GRAIN-BOUNDARY RESISTIVITY AND THE SELF-ANNEALING RESISTANCE DROP

When the grains of a plated metal film grow at fixed temperature, the number of grain boundaries crossed by the current falls, and the resistance falls with it. This guide derives the size of that drop in the Mayadas–Shatzkes model. The result is a formula for the resistivity ρ at mean grain size D, relative to the resistivity ρ₀ of the same metal without boundaries:

ρ₀/ρ = 1 − 3α/2 + 3α² − 3α³ ln(1 + 1/α), with α = λR/[D(1 − R)].

Here λ is the background mean free path and R is the reflection parameter of the model, defined in Step 4. At each "Predict" line, cover the text below it and write down your answer before you read on.

PREMISES AND CONVENTIONS

The field E points along x. The electron charge is −e, with e > 0. The logarithm ln is natural.

P1. The conduction electrons are free, with mass m and energy ε = ħ²k²/(2m). They are degenerate, so −∂f₀/∂ε is replaced by δ(ε − ε_F), where f₀ is the equilibrium occupation and ε_F is the Fermi energy. The Fermi wavenumber is k_F and the Fermi velocity is v_F = ħk_F/m.

P2. All scattering other than that at grain boundaries is described by one relaxation time τ at the Fermi energy. The background mean free path is λ = v_F τ.

P3. The boundaries that cross the current are planes normal to x, at positions x_n. Each acts as a barrier S δ(x − x_n), with S of dimension energy times length. The positions are independent and uniformly distributed over a long length L, which holds N planes. The mean grain size along the current is D = L/N.

P4. Boundaries parallel to x and the film surfaces reflect electrons specularly. Such a reflection leaves k_x and the energy unchanged.

P5. The rate of scattering by the barriers is taken to second order in S and is added to the background rate. The response to E is taken to first order.

STEP 1. ONE BARRIER

Start with a single barrier at x = 0 and an electron that arrives from the left with wavenumber q > 0 along x. The motion along y and z separates, because the barrier depends on x alone. Write

ψ = exp(iqx) + A exp(−iqx) for x < 0,
ψ = B exp(iqx) for x > 0.

Predict: which two conditions at x = 0 fix A and B?

The first is continuity of ψ:

1 + A = B.

The second comes from integrating the Schrödinger equation over a vanishing interval around x = 0. The delta function leaves a jump in slope:

ψ′(0+) − ψ′(0−) = (2mS/ħ²) ψ(0).

Inserting the waves gives

iq(B − 1 + A) = (2mS/ħ²) B.

Define the dimensionless barrier strength β = mS/(ħ²q) and use A = B − 1. Then

i(B − 1) = βB, so B = 1/(1 + iβ) and A = −iβ/(1 + iβ).

The reflection probability r = |A|² and the transmission probability 1 − r = |B|² are

r = β²/(1 + β²), 1 − r = 1/(1 + β²).

Their quotient is the combination needed later:

r/(1 − r) = β².

STEP 2. THE RATE OF REFLECTION BY MANY BARRIERS

Now let V(x) = S Σ δ(x − x_n) act on plane waves normalised in the length L with periodic boundary conditions. Since V depends on x alone, k_y and k_z are conserved. Energy conservation then leaves two final values of k_x: the initial one and its opposite. The first is no change of state, so the scattering process that matters is k_x → −k_x.

With q = |k_x|, the matrix element of this reversal has magnitude

|M| = (S/L) |Σ exp(2iqx_n)|.

Predict: what is the average of |M|² over the random positions?

Squaring the sum gives N diagonal terms, each equal to 1, and cross terms with phases exp[2iq(x_n − x_l)]. The positions are independent and uniform, and 2qL is a nonzero multiple of 2π, so every cross term averages to zero. Hence

average of |M|² = N S²/L² = S²/(LD).

Fermi's golden rule gives the rate w of reversal. The sum over final wavenumbers becomes (L/2π) ∫dk′, and the energy delta function contributes 1/|dε/dk′| = m/(ħ²q) at k′ = −k_x. Therefore

w = (2π/ħ) · S²/(LD) · (L/2π) · m/(ħ²q)
  = mS²/(ħ³qD).

The length L has cancelled. With the speed |v_x| = ħq/m, the same rate reads

w = (|v_x|/D) β².

This has a direct reading: |v_x|/D is the mean number of planes met per unit time, and β² is the reflection probability r to second order in S.

STEP 3. WHY A REFLECTION COUNTS TWICE

Write the occupation as f = f₀ + g, with g of first order in E. Let k̄ be the vector k with k_x reversed. Reversal takes electrons out of k at the rate w f(k)[1 − f(k̄)] and brings them in at the rate w f(k̄)[1 − f(k)]. The products of two occupations cancel in the difference, and f₀ is equal at k and k̄. The net gain is thus w[g(k̄) − g(k)].

The steady Boltzmann equation to first order in E is

−(eE/ħ) ∂f₀/∂k_x = −g(k)/τ − w[g(k) − g(k̄)].

Predict: what symmetry does g have under k_x → −k_x, and what does it do to the last bracket?

The left side is odd in k_x, because f₀ depends on k_x through k_x². Split g into an even and an odd part. For the even part the bracket vanishes and so does the driving term, which leaves −g/τ = 0; the even part is zero. So g is odd, g(k̄) = −g(k), and the bracket equals 2g(k). The two collision terms combine into one:

−g/τ − 2wg = −g/τ*, with 1/τ* = 1/τ + 2w.

The factor 2 appears because a reflected electron does not merely lose its velocity along the field. It acquires the opposite velocity.

Using ∂f₀/∂k_x = ħv_x ∂f₀/∂ε, the solution is

g = eE v_x τ* ∂f₀/∂ε.

This g depends on k_x and on the energy. A specular reflection from a plane parallel to x changes neither, so by P4 the parallel boundaries and the film surfaces leave the solution intact.

STEP 4. THE PARAMETER α

On the Fermi surface let μ = k_x/k_F be the cosine of the angle between k and the field. Let β_F = mS/(ħ²k_F) be the barrier strength for normal incidence at the Fermi energy.

Predict: does the rate w grow or shrink as an electron moves more nearly parallel to the boundary planes, that is, as |μ| → 0?

Two factors compete. The number of planes met per unit time is proportional to |μ|. The strength β equals β_F/|μ|, so β² is proportional to 1/μ². The product grows:

w = (v_F|μ|/D) · β_F²/μ² = v_F β_F²/(D|μ|).

Multiply by 2τ and use λ = v_F τ:

2wτ = (2λβ_F²/D)/|μ| = α/|μ|, with α = 2λβ_F²/D.

The relaxation time on the Fermi surface is therefore

τ* = τ/(1 + α/|μ|) = τ|μ|/(|μ| + α).

It remains to express α through a reflection parameter. From here on, r denotes the reflection probability of one barrier at normal incidence and the Fermi energy, so β_F² = r/(1 − r). Define the model parameter R by

R/(1 − R) = 2r/(1 − r).

This absorbs the factor 2 of Step 3 into R and gives α the form

α = λR/[D(1 − R)].

Solving the definition for either quantity gives

R = 2r/(1 + r), r = R/(2 − R).

In this convention R is a parameter of the resistivity formula, and the probability that a single barrier reflects an electron at normal incidence is r. Both run from 0 to 1 together.

STEP 5. FROM THE RELAXATION TIME TO THE CURRENT

The current density sums −e v_x over all electrons. With two spin states per k,

J = −2e ∫ d³k/(2π)³ v_x g = 2e²E ∫ d³k/(2π)³ v_x² τ* (−∂f₀/∂ε).

By P1 the last factor confines the integral to the Fermi surface, where v_x = v_F μ. The conductivity J/E is then a constant times the average of μ²τ* over all directions. The constant contains e², v_F² and the density of states at ε_F, none of which depends on the boundaries.

Predict: which directional average gives the conductivity without boundaries, and what is its value?

Without boundaries α = 0 and τ* = τ. The average of μ² over the sphere is 1/3, so the reference conductivity is the same constant times τ/3. Taking the quotient removes the constant:

ρ₀/ρ = 3 × average of μ²|μ|/(|μ| + α).

For directions spread evenly over the sphere, μ is uniform between −1 and 1. The integrand is even in μ, so the average equals an integral from 0 to 1:

ρ₀/ρ = 3 ∫₀¹ μ³/(μ + α) dμ.

At each μ > 0 the integrand decreases as α increases. So ρ rises with α, and since α is proportional to 1/D, grain growth lowers ρ.

STEP 6. THE INTEGRAL

Predict: what remains when μ³ is divided by μ + α?

Polynomial division gives

μ³/(μ + α) = μ² − αμ + α² − α³/(μ + α).

To check, multiply the first three terms by μ + α. The result is μ³ + α³, and the last term removes α³. Integrating term by term from 0 to 1 yields

1/3 − α/2 + α² − α³ ln[(1 + α)/α].

Multiplication by 3 gives the Mayadas–Shatzkes formula:

ρ₀/ρ = 1 − 3α/2 + 3α² − 3α³ ln(1 + 1/α).

STEP 7. WEAK BOUNDARY SCATTERING

Let α → 0. The logarithm diverges, but α ln(1 + 1/α) tends to zero, so the last term vanishes faster than α². Hence

ρ₀/ρ = 1 − 3α/2 + 3α² + terms smaller than order α².

Predict: what is the sign of the α² term in ρ/ρ₀?

Put u = 3α/2 − 3α² and use 1/(1 − u) = 1 + u + u² + … . The α² terms are −3α² from u and +9α²/4 from u². Together they give

ρ/ρ₀ = 1 + 3α/2 − 3α²/4 + terms smaller than order α².

The fractional excess resistivity is thus 3α/2 to first order, and the next correction lowers it.

STEP 8. STRONG BOUNDARY SCATTERING

For large α the terms of the closed formula nearly cancel one another, so return to the integral. For α > 1 expand

1/(μ + α) = 1/α − μ/α² + μ²/α³ − … .

Multiply by 3μ³ and integrate from 0 to 1:

ρ₀/ρ = 3/(4α) − 3/(5α²) + terms of order 1/α³.

Predict: does ρ/ρ₀ approach the line 4α/3 itself, or a line parallel to it?

Inversion gives

ρ/ρ₀ = (4α/3)[1 + 4/(5α) + terms of order 1/α²]
     = 4α/3 + 16/15 + terms of order 1/α.

The quotient of ρ/ρ₀ and 4α/3 tends to 1, while their difference tends to 16/15. The curve therefore approaches a parallel line.

STEP 9. TWO BOUNDS FOR EVERY α

The slopes 3/2 and 4/3 also bracket the resistivity between the two limits. Define the weighted average

⟨F⟩ = 3 ∫₀¹ μ² F(μ) dμ.

Its weight is positive and ⟨1⟩ = 1. In this notation

ρ₀/ρ = ⟨μ/(μ + α)⟩ = ⟨1/(1 + α/μ)⟩.

Two averages are needed: ⟨μ⟩ = 3/4 and ⟨1/μ⟩ = 3/2.

Predict: which form of the average gives an upper bound on ρ, and which gives a lower one?

Jensen's inequality states that the average of a convex function is at least the function of the average, and that the reverse holds for a concave function. As a function of y = 1/μ, the expression 1/(1 + αy) is convex. So

ρ₀/ρ ≥ 1/(1 + 3α/2), which means ρ/ρ₀ ≤ 1 + 3α/2.

As a function of μ, the expression μ/(μ + α) is concave. So

ρ₀/ρ ≤ (3/4)/(3/4 + α), which means ρ/ρ₀ ≥ 1 + 4α/3.

Together, for every α ≥ 0,

1 + 4α/3 ≤ ρ/ρ₀ ≤ 1 + 3α/2.

These bounds give a check on any value computed from the closed formula.

STEP 10. THE RESISTANCE DROP

Let the mean grain size grow from D₁ to D₂. Four further premises enter: the film keeps its dimensions, the temperature is the same at both readings, λ and ρ₀ do not change, and R does not change. The resistance is then proportional to ρ.

Predict: must ρ₀ be known to find the fractional drop?

Write G(α) for the right side of the Mayadas–Shatzkes formula, so that ρ = ρ₀/G(α). The fractional drop is

Δ = 1 − ρ(D₂)/ρ(D₁) = 1 − G(α₁)/G(α₂).

The resistivity ρ₀ cancels. Two dimensionless numbers, α₁ and α₂, determine the drop, and they are linked by α₂ = α₁D₁/D₂.

If D₂ grows without limit, α₂ → 0 and G(α₂) → 1. The drop then approaches its upper limit for the given starting size:

Δ_max = 1 − G(α₁).

If both α₁ and α₂ are small, the first-order result of Step 7 gives

Δ ≈ (3/2)(α₁ − α₂) = (3/2) · λR/(1 − R) · (1/D₁ − 1/D₂).

To this order the resistance follows the reciprocal grain size. Equal increments of D therefore bring smaller and smaller reductions as the grains grow.

NUMERICAL ILLUSTRATION: A MODEL COPPER FILM

Take a model of a plated copper film held at 295 K whose mean grain size grows from 50 nm to 1000 nm. The background mean free path at this temperature is assumed to be λ = 40 nm, and the reflection parameter is assumed to be R = 0.3. The results below belong to this model.

The assumed R corresponds to a single-barrier reflection probability at normal incidence of

r = R/(2 − R) = 0.176.

Predict: before computing, by what factor does α fall during the growth?

It falls by D₂/D₁ = 20. The formula for α gives

α₁ = 0.343 at the start,
α₂ = 0.0171 at the end.

Insert these into the Mayadas–Shatzkes formula:

ρ(D₁)/ρ₀ = 1.485,
ρ(D₂)/ρ₀ = 1.0255.

Check the first value against Step 9. The lower bound 1 + 4α₁/3 is 1.457 and the upper bound 1 + 3α₁/2 is 1.514; the value lies between them. For the second value the bounds are 1.0229 and 1.0257, and it also lies between them.

The fractional resistance drop is

Δ = 1 − G(α₁)/G(α₂) = 31.0 %.

The upper limit for growth from the same starting size is Δ_max = 32.7 %.

Predict: when the mean grain size has reached 200 nm, has the resistance completed less or more than half of its drop?

At that size α = 0.0857 and ρ/ρ₀ = 1.125. The completed share of the drop is

[ρ(D₁) − ρ(D₃)]/[ρ(D₁) − ρ(D₂)] = 78.3 %,

with D₃ = 200 nm. This is more than half, although the grain size has covered 15.8 % of its total increase. In this model the early growth carries most of the resistance drop.

The resistance falls steeply at first, then flattens towards its limit for unlimited growth; most of the drop lies to the left of the vertical line at D₃. The curve shows ρ(D)/ρ(D₁) against the mean grain size D, with D₁ = 50 nm, λ = 40 nm and R = 0.3 held fixed. The horizontal line marks the limit 1 − Δ_max = 67.3 %.

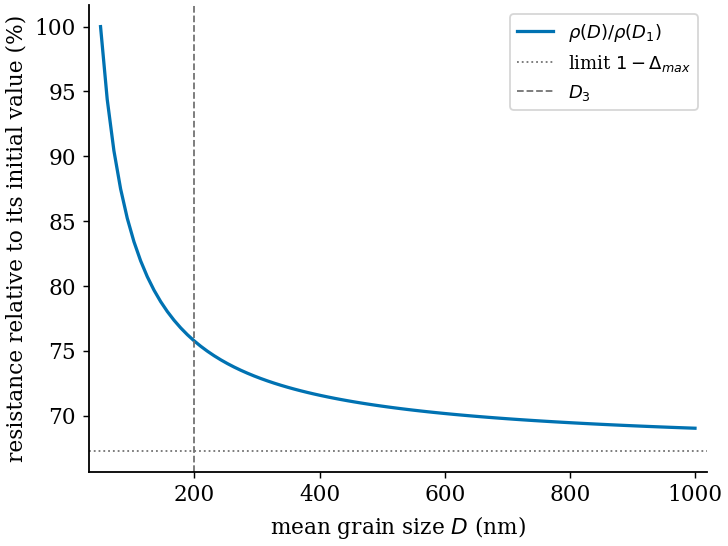

